# Apparent energy exponent of crack initiation plus growth: a worked mesh mistake

We model the life of a solder joint as an initiation life plus a growth life, each a power law in the inelastic energy density per cycle, and ask for the local exponent of their sum. **The first attempt on this page is wrong.** It combines constants fitted at one mesh thickness with an energy computed at another.

## Model and conventions

The system is a model of a SnAgCu joint cycled between −40 °C and 125 °C, with a required life of 3000 cycles. All its parameters are assumed, so the numerical results belong to the model and are not properties of the alloy.

**Energy.** $W$ is the inelastic energy dissipated per unit volume in one cycle, averaged over the layer of elements next to the pad and divided by 1 MPa. It is therefore a pure number. We call the thickness $h$ of that layer the mesh thickness. We take $W$ to be the same in every cycle, including those in which the crack grows.

**Life laws.** A crack starts after $N_i$ cycles. It then advances from zero length by $BW^q$ per cycle, and the joint fails when the crack length reaches $a$. Hence

$$N_i = A\,W^{-p},\qquad N_g=\frac{a}{B}\,W^{-q},\qquad N=N_i+N_g. \tag{1}$$

The constants $A$, $B$, $a$, $p$ and $q$ are positive and independent of $W$. Lives are treated as continuous variables and rounded to whole cycles for display. The apparent energy exponent is the local slope

$$m=-\frac{d\ln N}{d\ln W},$$

taken with the constants held fixed.

**Mesh.** Let $w(z)$ be the energy density per cycle, also divided by 1 MPa, averaged over the plane at distance $z$ from the pad. We assume the profile $w(z)=C\,(z/\ell)^{-s}$, where $\ell$ is a fixed length and $0<s<1$. The temperature cycle and the joint design set the amplitude $C$, while $s$ is the same for all joints considered here. We also assume that a simulation with mesh thickness $h$ returns the average of this profile over the layer:

$$W(h)=\frac1h\int_0^h w(z)\,dz=\frac{C}{1-s}\left(\frac{h}{\ell}\right)^{-s}. \tag{2}$$

Subscript 1 refers to the mesh used for fitting the constants, and subscript 2 to the mesh used for simulating the new package.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Mesh thickness of the fit | $h_1$ | 10 µm |
| Initiation constant from the fit | $A_1$ | 150 cycles |
| Growth constant from the fit | $B_1$ | 0.6 µm per cycle |
| Initiation exponent | $p$ | 2 |
| Growth exponent | $q$ | 1 |
| Crack length at failure | $a$ | 300 µm |
| Profile exponent | $s$ | 0.4 |
| Mesh thickness of the package simulation | $h_2$ | 40 µm |
| Energy returned by that simulation | $W_2$ | 0.25 |

## The wrong attempt

**This calculation is wrong; do not reuse its results.** A tilde marks each quantity that carries the error.

**Line 1.** The fit supplies $A_1$, $B_1$, $p$ and $q$ for this solder and this temperature cycle.

**Line 2.** The package simulation supplies the energy $W_2$ = 0.25 for the critical joint.

**Line 3.** The solder, the cycle and the units agree, so we put the energy of line 2 into Eq. (1) with the constants of line 1:

$$\tilde N_i=A_1W_2^{-p},\qquad \tilde N_g=\frac{a}{B_1}\,W_2^{-q}.$$

This gives 2400 cycles of initiation and 2000 cycles of growth.

**Line 4.** The total life is their sum, $\tilde N$ = 4400 cycles, of which initiation takes a fraction 0.545.

**Line 5.** Differentiating the sum of the two powers gives

$$\tilde m=\frac{p\tilde N_i+q\tilde N_g}{\tilde N},$$

which evaluates to 1.545.

**Wrong conclusion.** The joint meets the requirement of 3000 cycles, initiation takes more than half of its life, and the apparent exponent is closer to $p$ than to $q$.

## The symptom

Checking that $\tilde m$ lies between $p$ and $q$ does not reveal the error. Line 5 is a weighted mean of $p$ and $q$ with positive weights for any positive energy, whether that energy is right or wrong. A check of units also passes, because $W_1$ and $W_2$ are both pure numbers.

### The predicted life follows the mesh

Keep the joint and the cycle fixed, so that $C$ is fixed, and repeat lines 2 to 5 with other mesh thicknesses. Equation (2) gives $W(h)=W_2\,(h/h_2)^{-s}$, and the results are:

| $h$ (µm) | $W(h)$ | $\tilde N$ (cycles) | $\tilde m$ |
|---|---|---|---|
| 5 | 0.574 | 1325 | 1.343 |
| 10 | 0.435 | 1940 | 1.408 |
| 20 | 0.330 | 2894 | 1.476 |
| 40 | 0.250 | 4400 | 1.545 |

One joint under one load has acquired four lives and four exponents. The mesh thickness is a choice made in the analysis, so a valid life prediction cannot depend on it.

Refining the mesh does not remove the drift. Since $d\ln W/d\ln h=-s$, the chain rule gives

$$\frac{d\ln\tilde N}{d\ln h}=s\,\tilde m\;\ge\; s\,\min(p,q)>0.$$

The predicted life therefore has no plateau, and it tends to zero as $h\to0$.

### The calibration joint is not reproduced

Assume that the fit passes through a reference joint whose energy on the fitting mesh is 0.6. By Eq. (1), this joint has an initiation life of 417 cycles and a growth life of 833 cycles. On the package mesh the same joint has an energy of 0.345, and the recipe of line 3 returns 1263 and 1451 cycles. The recipe thus contradicts the data from which its constants came.

The two lives are too long by different factors, 3.03 for initiation and 1.74 for growth. A wrong crack length $a$ would leave the initiation life unchanged, and a miscount of cycles by a common factor would scale both lives equally. Here the factors obey

$$\left(\frac{\tilde N_i}{N_i}\right)^{-1/p}=\left(\frac{\tilde N_g}{N_g}\right)^{-1/q},$$

with both sides equal to 0.574. By Eq. (1), this is what results when the energy in both laws is multiplied by that one number.

## The faulty line

**Line 3 is the faulty line.** The constants $A_1$ and $B_1$ relate life to the average of $w$ over the thickness $h_1$, whereas $W_2$ is the average over $h_2$. From Eq. (2), the two averages for one joint differ by the factor

$$k=\frac{W_2}{W_1}=\left(\frac{h_1}{h_2}\right)^{s}. \tag{3}$$

The amplitude $C$ cancels, so $k$ is independent of the load. For our two meshes $k$ = 0.574, which is the number found from the reference joint. Line 3 in effect sets $k=1$: it reads the lower average over a thicker layer as a gentler load. Lines 4 and 5 are correct operations on the wrong lives.

## The mended derivation

### Step 1: put constants and energy on the same mesh

The initiation life and the crack advance per cycle must be the same in both descriptions, for every amplitude $C$. Allowing mesh 2 its own exponents $p_2$ and $q_2$, we require

$$A_2\,(kW_1)^{-p_2}=A_1W_1^{-p},\qquad B_2\,(kW_1)^{q_2}=B_1W_1^{q}$$

for all $W_1$. Because $k$ is constant, matching the powers of $W_1$ gives $p_2=p$ and $q_2=q$. Matching the prefactors then gives

$$A_2=A_1k^{p},\qquad B_2=B_1k^{-q}. \tag{4}$$

There are two equivalent repairs: use $W_1=W_2/k$ with $A_1$ and $B_1$, or use $W_2$ with $A_2$ and $B_2$. In steps 2 and 3, the symbols $A$, $B$ and $W$ all refer to one mesh.

### Step 2: differentiate the total life

Equation (1) gives $dN_i/d\ln W=-pN_i$ and $dN_g/d\ln W=-qN_g$. Adding these and dividing by $-N$ yields

$$m=\frac{pN_i+qN_g}{N}=q+(p-q)f,\qquad f=\frac{N_i}{N}. \tag{5}$$

Both lives are positive, so the initiation fraction satisfies $0<f<1$. For $p\ne q$ the apparent exponent therefore lies strictly between $p$ and $q$, and for $p=q$ it equals their common value. The conversion (4) leaves $N_i$ and $N_g$ unchanged, so $f$ and $m$ are the same on either mesh.

### Step 3: find which way the exponent moves

Define

$$u=\ln\frac{N_i}{N_g}=\ln\frac{AB}{a}-(p-q)\ln W,\qquad f=\frac{1}{1+e^{-u}}. \tag{6}$$

Then $df/du=f(1-f)$ and $du/d\ln W=-(p-q)$, so

$$\frac{dm}{d\ln W}=-(p-q)^2f(1-f). \tag{7}$$

For $p\ne q$ this is negative, whichever exponent is larger, so lowering $W$ raises $m$. If $p>q$, then $W\to0$ sends $f\to1$ and $m\to p$. If $q>p$, it sends $f\to0$ and $m\to q$. In both cases **the apparent exponent moves towards the larger exponent at lower energy**. As $W\to\infty$ the limits of $f$ are exchanged, and $m$ tends to the smaller exponent.

The two stages last equally long at $u=0$, that is, at the crossover energy

$$W_\times=\left(\frac{AB}{a}\right)^{1/(p-q)},$$

where $m=(p+q)/2$. By Eq. (4) the product $AB$ gains a factor $k^{p-q}$ on mesh 2, so the crossover energy gains a factor $k$, like the energy itself.

### Step 4: evaluate

The first repair gives $W_1$ = 0.435. The second gives $A_2$ = 49.5 cycles and $B_2$ = 1.04 µm per cycle. Either way, $N_i$ = 792 cycles and $N_g$ = 1149 cycles, for a total life of **1940 cycles** and an apparent exponent of **1.408**.

The crossover energy is 0.300 on mesh 1 and 0.172 on mesh 2, and $W_2$ lies between these values. The wrong attempt in effect compared $W_2$ with the crossover of mesh 1 and placed the joint on the initiation side. Compared with the crossover of its own mesh, the joint is on the growth side.

The plot below shows $m$ from Eq. (5) against $W$ for the constants of each mesh, with $p$ = 2 and $q$ = 1: both curves fall from $p$ towards $q$, and the curve of mesh 2 is that of mesh 1 shifted in energy by the factor $k$ = 0.574. Reading each curve at its own energy, $W_1$ for mesh 1 and $W_2$ for mesh 2, gives the same exponent, 1.408. The wrong attempt reads the curve of mesh 1 at $W_2$ and so obtains 1.545.

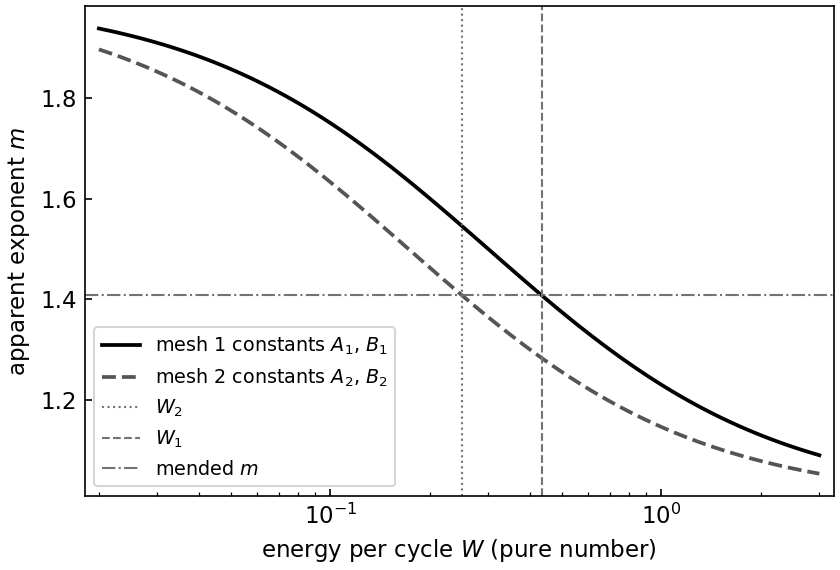

## The size of the error

| Quantity | Wrong | Mended |
|---|---|---|
| Initiation life (cycles) | 2400 | 792 |
| Growth life (cycles) | 2000 | 1149 |
| Total life (cycles) | 4400 | 1940 |
| Initiation fraction | 0.545 | 0.408 |
| Apparent exponent | 1.545 | 1.408 |
| Requirement of 3000 cycles | met | missed |

### Error in the life

Line 3 used $kW_1$ in place of $W_1$, so $\tilde N_i=k^{-p}N_i$ and $\tilde N_g=k^{-q}N_g$. Their sum gives

$$\frac{\tilde N}{N}=f\,k^{-p}+(1-f)\,k^{-q}. \tag{8}$$

This ratio is a weighted mean of $k^{-q}$ = 1.74 and $k^{-p}$ = 3.03. For our joint the life is overestimated by a factor of **2.27**. A mesh thicker than the fitting mesh has $k<1$ and overestimates the life, while a thinner one has $k>1$ and underestimates it.

### Error in the exponent

By Eq. (6), the slip shifts $u$ by $\delta=-(p-q)\ln k$. Write $f=\tfrac12[1+\tanh(u/2)]$ and subtract the values at $u+\delta$ and $u$. Equation (5) then gives

$$\tilde m-m=(p-q)\,\frac{\sinh(\delta/2)}{\cosh(u+\delta/2)+\cosh(\delta/2)}. \tag{9}$$

The denominator is smallest at $u=-\delta/2$, where the true and the mistaken energy lie symmetrically about the crossover on a logarithmic scale. Hence

$$|\tilde m-m|\le|p-q|\,\tanh\frac{|\delta|}{4}.$$

Our joint has $u$ = −0.372 and $\delta$ = 0.555. Its exponent is too large by **0.137**, close to the bound of 0.138 for this pair of meshes.

### Error in a design comparison

Suppose that a redesign multiplies the amplitude $C$, and hence $W$, by a factor $r$ and leaves the constants unchanged. By Eq. (1) it multiplies the life by

$$G=f\,r^{-p}+(1-f)\,r^{-q}.$$

The wrong attempt uses its own initiation fraction $\tilde f$ in this formula, so

$$\tilde G-G=(\tilde f-f)\,(r^{-p}-r^{-q}).$$

For $p=q$ the mesh error cancels from the ratio of two lives. For $p\ne q$, with $k\ne1$ and $r\ne1$, it remains even when both designs are simulated on the same mesh. With an assumed $r$ = 0.5, the wrong attempt predicts a life gain by a factor of 3.09, whereas the mended model gives 2.82.